# Stripes between the Wigner crystal and the 1/5 Hall liquid

## 1. Statement and conventions

**System.** Electrons at zero temperature form a thin sheet in a medium of dielectric constant $\kappa$, in a fixed perpendicular field $B$. A uniform background cancels their mean charge. Write $q_e$ for the elementary charge and $e^2\equiv q_e^2/(4\pi\varepsilon_0)$, so the pair energy is $e^2/(\kappa r)$. The filling is $\nu=nh/(q_eB)$.

**Two uniform phases.** The crystal (C) and the liquid (L) have energies per area $\varepsilon_C(n)$ and $\varepsilon_L(n)$, which cross at $n_c$:

$$\varepsilon_C(n_c)=\varepsilon_L(n_c)=\varepsilon_c,\qquad \Delta\mu=\mu_L-\mu_C>0,\qquad \mu_i=\varepsilon_i'(n_c).$$

Near the crossing $\varepsilon_L-\varepsilon_C=\Delta\mu\,(n-n_c)$. The liquid is lower below $n_c$, the crystal above.

The liquid energy is taken to have a cusp at $\nu=1/5$. The crossing is placed at $\nu_c>1/5$, off the cusp, so that $\mu_L$ is defined.

**Stripes.** Parallel stripes of width $L$ alternate between L and C. Let $n=n_c+u(x)$ with $\langle u\rangle=0$. The local energy is linear in $u$, with slope $\bar\mu+m(x)$, where $\bar\mu=(\mu_L+\mu_C)/2$. Deep in the liquid $m=+\Delta\mu/2$, deep in the crystal $m=-\Delta\mu/2$.

**Walls.** A wall has width $w$: the sharp step in $m$ is convolved with the normalised Lorentzian

$$p(x)=\frac1\pi\,\frac{w/2}{x^2+w^2/4}.$$

One isolated wall thus has $m=(\Delta\mu/\pi)\arctan(2x/w)$. Its short-range energy per length at $u=0$ is $\sigma\ge0$, taken independent of $L$. There is one wall per width $L$.

**Result.** Relative to $\varepsilon_c$, the energy per area after minimisation over $u$ is

$$f(L)=\frac1L\left[\sigma-\sigma_0\ln\coth\frac{\pi w}{2L}\right],\qquad \sigma_0=\frac{\kappa(\Delta\mu)^2}{4\pi^2e^2}. \tag{1}$$

For $L\gg w$ this becomes

$$f(L)\simeq\frac{\sigma-\sigma_0\ln(L/a)}{L},\qquad a=\frac{\pi w}{2}. \tag{2}$$

At $L_0=a\,e^{1+\sigma/\sigma_0}$ the energy is negative for every finite $\sigma$. The stripes then lie below both uniform phases at $n_c$, and a direct first-order transition between these phases is preempted.

## 2. Derivation A: Fourier modes

**Coulomb kernel.** A density $u_0\cos qx$ in the plane $z=0$ creates the potential energy $\phi_0\cos qx\;e^{-|q||z|}$. The jump of its normal derivative gives $2|q|\phi_0=4\pi e^2u_0/\kappa$. Hence

$$V_q=\frac{\phi_0}{u_0}=\frac{2\pi e^2}{\kappa|q|}.$$

**Modes of the step.** The period is $2L$, the wave numbers are $q=\pi k/L$. Put the liquid at $0<x<L$. The sharp square wave is odd in $x$, so

$$m_k=\frac{1}{2L}\int_{-L}^{L}m\,e^{-iqx}dx=-\frac{i\Delta\mu}{2L}\int_0^L\sin qx\,dx=-\frac{i\Delta\mu}{\pi k}\quad(k\ \text{odd}),$$

and $m_k=0$ for even $k$. Convolution with $p$ multiplies $m_k$ by $e^{-|q|w/2}$.

**Minimisation.** The part of the energy per area that depends on $u$ is

$$\sum_{k}\left[m_k^*u_k+\tfrac12V_q|u_k|^2\right]
=\sum_{k}\left[\tfrac12V_q\left|u_k+\frac{m_k}{V_q}\right|^2-\frac{|m_k|^2}{2V_q}\right].$$

The terms odd under $k\to-k$ cancel because $m$ and $u$ are real. Since $V_q>0$, the minimum is at $u_k=-m_k/V_q$. No $k=0$ mode occurs, so neutrality holds.

**Sum.** The energy gained is

$$\begin{aligned}
-\sum_k\frac{|m_k|^2}{2V_q}
&=-\frac{\kappa}{4\pi e^2}\;2\!\!\sum_{k=1,3,\dots}\frac{\pi k}{L}\,\frac{(\Delta\mu)^2}{\pi^2k^2}\,e^{-\pi kw/L}\\
&=-\frac{2\sigma_0}{L}\sum_{k=1,3,\dots}\frac{e^{-\pi kw/L}}{k}.
\end{aligned}$$

With $r=e^{-\pi w/L}$ the odd series is $\tfrac12\ln\frac{1+r}{1-r}$, and $\frac{1+r}{1-r}=\coth\frac{\pi w}{2L}$. The gain is $-(\sigma_0/L)\ln\coth(\pi w/2L)$. Adding $\sigma/L$ gives (1).

**Density profile.** Set $\theta=\pi x/L$ and $s=\pi w/(2L)$. The same modes sum to

$$m=\frac{\Delta\mu}{\pi}\arctan\frac{\sin\theta}{\sinh s},\qquad
u=-\frac{\kappa\Delta\mu}{2\pi e^2L}\,\frac{\sin\theta\cosh s}{\sinh^2s+\sin^2\theta}. \tag{3}$$

Electrons leave the liquid and enter the crystal. For $\sinh s<1$ the largest shift is reached at $|\sin\theta|=\sinh s$:

$$u_{\max}=\frac{\kappa\Delta\mu}{4\pi e^2L}\coth\frac{\pi w}{2L}. \tag{4}$$

As a check, the energy at the minimum of a linear plus quadratic form is half its linear term. Averaging $\tfrac12mu$ from (3) over a period reproduces $-(\sigma_0/L)\ln\coth s$.

## 3. Derivation B: a gas of walls

**Line charges.** Work per unit length along the walls. Integrating the pair energy along $y$ from $-Y$ to $Y$ gives, for large $Y$,

$$\int_{-Y}^{Y}\frac{e^2\,dy}{\kappa\sqrt{x^2+y^2}}\to\frac{2e^2}{\kappa}\left[\ln 2Y-\ln|x|\right].$$

The constant drops out because $\int u\,dx=0$. The functional is

$$E[u]=\int m\,u\,dx-\frac{e^2}{\kappa}\iint u(x)u(x')\ln|x-x'|\,dx\,dx'.$$

Take an even number $N$ of walls at $x_j$ with signs $s_j=\pm1$, alternating, so that $\sum_js_j=0$. Crystal lies outside on both sides, and

$$m'(x)=\Delta\mu\sum_js_j\,p(x-x_j).$$

**Integral equation.** Stationarity under the neutrality constraint reads

$$m(x)-\frac{2e^2}{\kappa}\int u(x')\ln|x-x'|\,dx'=\text{const}.$$

Differentiate, and define $(Hg)(x)=\frac1\pi\,\mathrm P\!\!\int\frac{g(x')}{x-x'}dx'$. Then

$$m'=\frac{2\pi e^2}{\kappa}\,Hu .$$

For square-integrable functions $H^2=-1$, so $u=-\frac{\kappa}{2\pi e^2}Hm'$. Since $(Hp)(x)=\frac1\pi\frac{x}{x^2+w^2/4}$,

$$u(x)=-\frac{\kappa\Delta\mu}{2\pi^2e^2}\,\frac{d}{dx}\sum_js_j\,\tfrac12\ln\!\left[(x-x_j)^2+\tfrac{w^2}{4}\right]. \tag{5}$$

The sum of logarithms vanishes at $\pm\infty$ because $\sum_js_j=0$. Hence $\int u\,dx=0$, as required. The Coulomb form is positive for neutral densities, so the stationary point is the minimum.

**Energy of the walls.** At the minimum $E=\tfrac12\int mu\,dx$. Insert (5) and integrate by parts. The boundary term vanishes, leaving

$$E=\sigma_0\sum_{i,j}s_is_j\int p(x-x_i)\,\tfrac12\ln\!\left[(x-x_j)^2+\tfrac{w^2}{4}\right]dx .$$

The function $\ln\sqrt{x^2+z^2}$ is harmonic for $z>0$, and $p$ is the Poisson kernel that raises $z$ by $w/2$. The convolution therefore replaces $w/2$ by $w$:

$$E=\sigma_0\sum_{i,j}s_is_j\,\tfrac12\ln\!\left[(x_i-x_j)^2+w^2\right]. \tag{6}$$

Walls of opposite sign lower the energy by moving apart.

**Regular array.** Put $x_j=jL$ and measure lengths in units of $w$, which neutrality permits. The self-terms vanish. There are $N-k$ pairs at distance $kL$, so

$$\frac{E}{N\sigma_0}=\sum_{k=1}^{N-1}\left(1-\frac kN\right)(-1)^k\ln\!\left(1+\frac{k^2L^2}{w^2}\right)=\frac1N\sum_{j=0}^{N-1}S_j,$$

where $S_j$ is the alternating sum up to $k=j$ without the factor $1-k/N$, and $S_0=0$. Pair $S_{2p}$ with $S_{2p+1}$. Their mean is

$$M_p=\sum_{i=1}^{p}\ln\frac{1+(2i)^2L^2/w^2}{1+(2i-1)^2L^2/w^2}-\tfrac12\ln\!\left(1+(2p+1)^2\frac{L^2}{w^2}\right).$$

If $M_p$ converges, its running average has the same limit. Extract $k^2L^2/w^2$ from each logarithm and set $y=w/L$. Three products are needed:

- Wallis: $\displaystyle\frac{1}{2p+1}\prod_{i=1}^p\left(\frac{2i}{2i-1}\right)^2\to\frac\pi2$.
- Even factors: $\displaystyle\prod_{i\ge1}\left(1+\frac{y^2}{(2i)^2}\right)=\frac{\sinh(\pi y/2)}{\pi y/2}$.
- Odd factors: $\displaystyle\prod_{i\ge1}\left(1+\frac{y^2}{(2i-1)^2}\right)=\cosh\frac{\pi y}{2}$.

Together,

$$M_p\to\ln\!\left[\frac\pi2\,y\;\frac{\tanh(\pi y/2)}{\pi y/2}\right]=\ln\tanh\frac{\pi w}{2L}.$$

Each wall contributes $\sigma-\sigma_0\ln\coth(\pi w/2L)$ and occupies a width $L$. This is (1) again.

## 4. The sign of the stripe energy

For $t>0$, $\tanh t<t$. Therefore $\ln\coth(a/L)>\ln(L/a)$ and

$$f(L)<g(L)\equiv\frac{\sigma-\sigma_0\ln(L/a)}{L}.$$

The logarithmic form is an upper bound at every $L$. Its derivative is

$$g'(L)=\frac{\sigma_0\ln(L/a)-\sigma-\sigma_0}{L^2},$$

negative below $L_0=a\,e^{1+\sigma/\sigma_0}$ and positive above. Thus $g$ has its minimum at $L_0$, and

$$f(L_0)<g(L_0)=-\frac{\sigma_0}{L_0}<0. \tag{7}$$

A larger wall cost makes the stripes wider and the gain smaller, but leaves the sign unchanged.

**Curvature of the local energy.** Add $\tfrac12Ku^2$ with a common finite constant $K$, and keep the profile $u$ found above as a trial density. For $L\gg w$ each wall acquires the extra energy

$$\delta\sigma=\frac K2\left(\frac{\kappa\Delta\mu}{2\pi^2e^2}\right)^2\int_{-\infty}^{\infty}\frac{x^2\,dx}{(x^2+w^2/4)^2}=\frac{K\kappa^2(\Delta\mu)^2}{8\pi^3e^4w}.$$

This shifts $\sigma$. The coefficient $\sigma_0$ of the logarithm is unchanged.

## 5. What each route assumes

**Both routes**

- Zero temperature, a thin sheet, uniform $\kappa$ and an unscreened $1/r$ interaction.
- A crossing at $n_c$ with finite slopes and $\Delta\mu\ne0$.
- Local energies linear in $u$, with densities that stay on one side of the liquid's cusp.
- Straight parallel walls with the Lorentzian profile and a finite $\sigma$ independent of $L$. For a crystal, $\sigma$ belongs to the chosen wall direction.

**Derivation A**

- An infinite periodic array, with $\langle u\rangle=0$ over each period.
- A positive kernel $V_q$ at each wave number present. The gain $-|m_k|^2/(2V_q)$ follows for any such kernel; the logarithm comes from $V_q\propto1/|q|$.

**Derivation B**

- A finite, even number of walls with the same phase on both outer sides, followed by $N\to\infty$.
- Square-integrable $u$ and $m'$, so that $H$ can be inverted.
- The logarithmic line-charge energy from the outset. Equation (6) needs no periodicity; equal spacing enters afterwards.

## 6. The density window

**Unequal stripes.** Let the mean density be $n_c+\delta$, with the background adjusted to it. Let $P$ be the period and $X$ the liquid fraction. The modes of the sharp step now have $|m_k|=\Delta\mu\,|\sin\pi kX|/(\pi|k|)$ and $|q|=2\pi|k|/P$. The sum of derivation A gives the Coulomb gain

$$-\frac{4\sigma_0}{P}\sum_{k\ge1}\frac{\sin^2(\pi kX)}{k}e^{-2\pi kw/P}
=-\frac{\sigma_0}{P}\ln\!\left[1+\frac{\sin^2\pi X}{\sinh^2(\pi w/P)}\right].$$

For $P\sin\pi X\gg\pi w$, and with two walls per period, the energy relative to $\varepsilon_c+\bar\mu\delta$ is

$$\frac2P\left[\sigma-\sigma_0\ln\frac{P\sin\pi X}{\pi w}\right]+\delta\,\Delta\mu\left(X-\tfrac12\right).$$

Minimising over $P$ gives $P=2L_0/\sin\pi X$. What remains is

$$F(X)=\delta\,\Delta\mu\left(X-\tfrac12\right)-\frac{\sigma_0}{L_0}\sin\pi X .$$

This function is convex on $0<X<1$, and its end values are the energies of the two uniform phases. An interior minimum therefore lies below both. It satisfies $\delta\,\Delta\mu=\pi(\sigma_0/L_0)\cos\pi X$ and exists for

$$|\delta|<\delta_*=\frac{\pi\sigma_0}{L_0\Delta\mu}. \tag{8}$$

At either end of the window the period diverges, while the minority stripe keeps the finite width $2L_0/\pi$.

**Check from the wall gas.** Two walls at distance $D$ enclose one liquid stripe in the crystal at $n_c+\delta$. By (6), its energy per length for $D\gg w$ is

$$2\sigma-2\sigma_0\ln(D/w)+\delta\,\Delta\mu\,D .$$

The minimum is at $D=2\sigma_0/(\delta\,\Delta\mu)$. The energy there vanishes when $D=w\,e^{1+\sigma/\sigma_0}=2L_0/\pi$, that is, at $\delta=\delta_*$. This agrees with (8).

## 7. A model sheet in GaAs

The sheet is embedded in GaAs. The compiled static dielectric constant $\kappa=12.87$ (Rakita 2019, 300 K) is inserted into the zero-temperature model. The field is 20 T. The other inputs are assumed:

- crossing at $\nu_c=0.21$,
- $\Delta\mu=1$ meV,
- wall energy $\sigma=5$ eV/cm,
- wall width $w=20$ nm.

The results below are the model's.

| Quantity | Value |
|---|---|
| $n_c=\nu_cq_eB/h$ | 1.02 × 10¹¹ cm⁻² |
| $\sigma_0$ | 2.26 eV/cm |
| $a=\pi w/2$ | 31.4 nm |
| $L_0$ | 777 nm |
| $\sigma_0/L_0$ | 2.91 × 10⁴ eV/cm² |
| $\delta_*$ | 9.15 × 10⁷ cm⁻² |

Minimising the full form (1) numerically gives a width of 776 nm. It agrees with $L_0$ within one percent.

**Energy against width,** from (1):

| $L/L_0$ | $f(L)\,L_0/\sigma_0$ |
|---|---|
| 1/4 | 1.51 |
| 1/2 | −0.618 |
| 1 | −1.00 |
| 2 | −0.847 |
| 4 | −0.597 |

The sign changes between $L_0/4$ and $L_0/2$. Narrow stripes pay more for walls than they gain from charge transfer; wider ones gain more than they pay.

Section 4 showed that a larger wall cost makes the stripes wider and the gain smaller, but leaves the sign unchanged. The figure illustrates this with $f(L)$ from (1) at three assumed wall energies $\sigma$, with $\kappa=12.87$, $\Delta\mu=1$ meV and $w=20$ nm held fixed. As $\sigma$ grows, the minimum moves to larger $L$ and becomes shallower, yet it stays below the zero line of the two uniform phases.

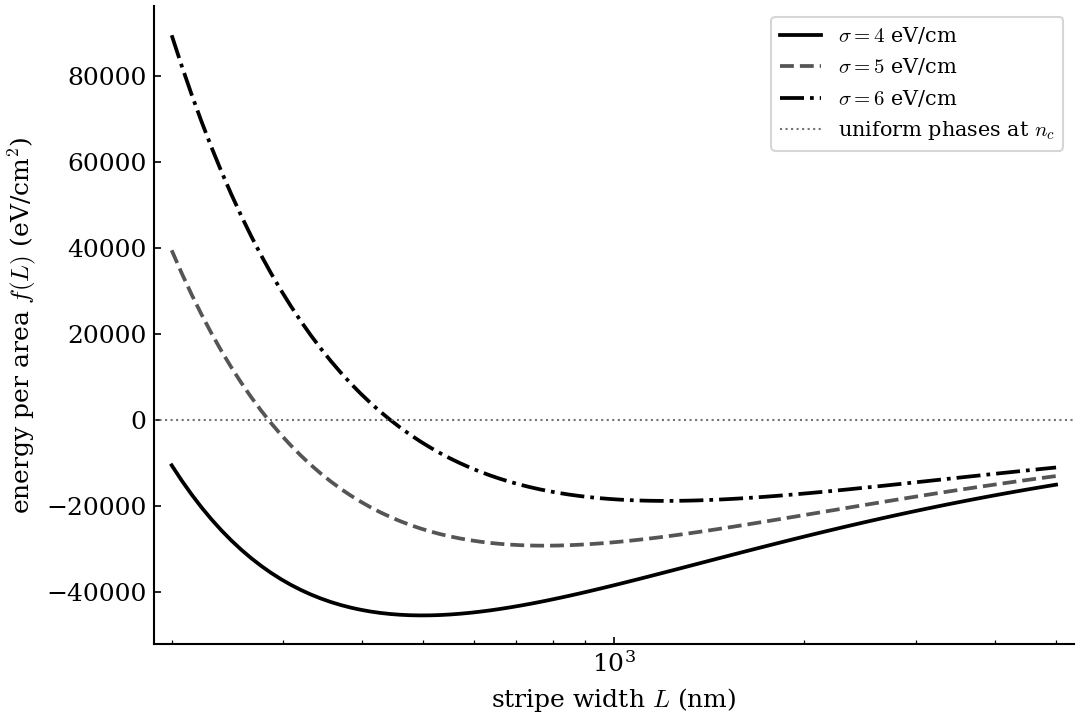

**Distance from the cusp.** At $L_0$, equation (4) gives $u_{\max}=2.27 \times 10^{9}$ cm⁻². The crossing lies $n_c-q_eB/(5h)=4.84 \times 10^{9}$ cm⁻² above the density of filling 1/5. The shift is smaller than this offset, so the liquid stripes at mean density $n_c$ stay on the branch whose slope is $\mu_L$.

**Consequence.** On sweeping the density upward at fixed field, the model passes from uniform liquid to stripes at $n_c-\delta_*$, and from stripes to uniform crystal at $n_c+\delta_*$. The full window $2\delta_*$ is a fraction 0.00180 of $n_c$. Inside it, the striped state has a lower energy than either uniform phase.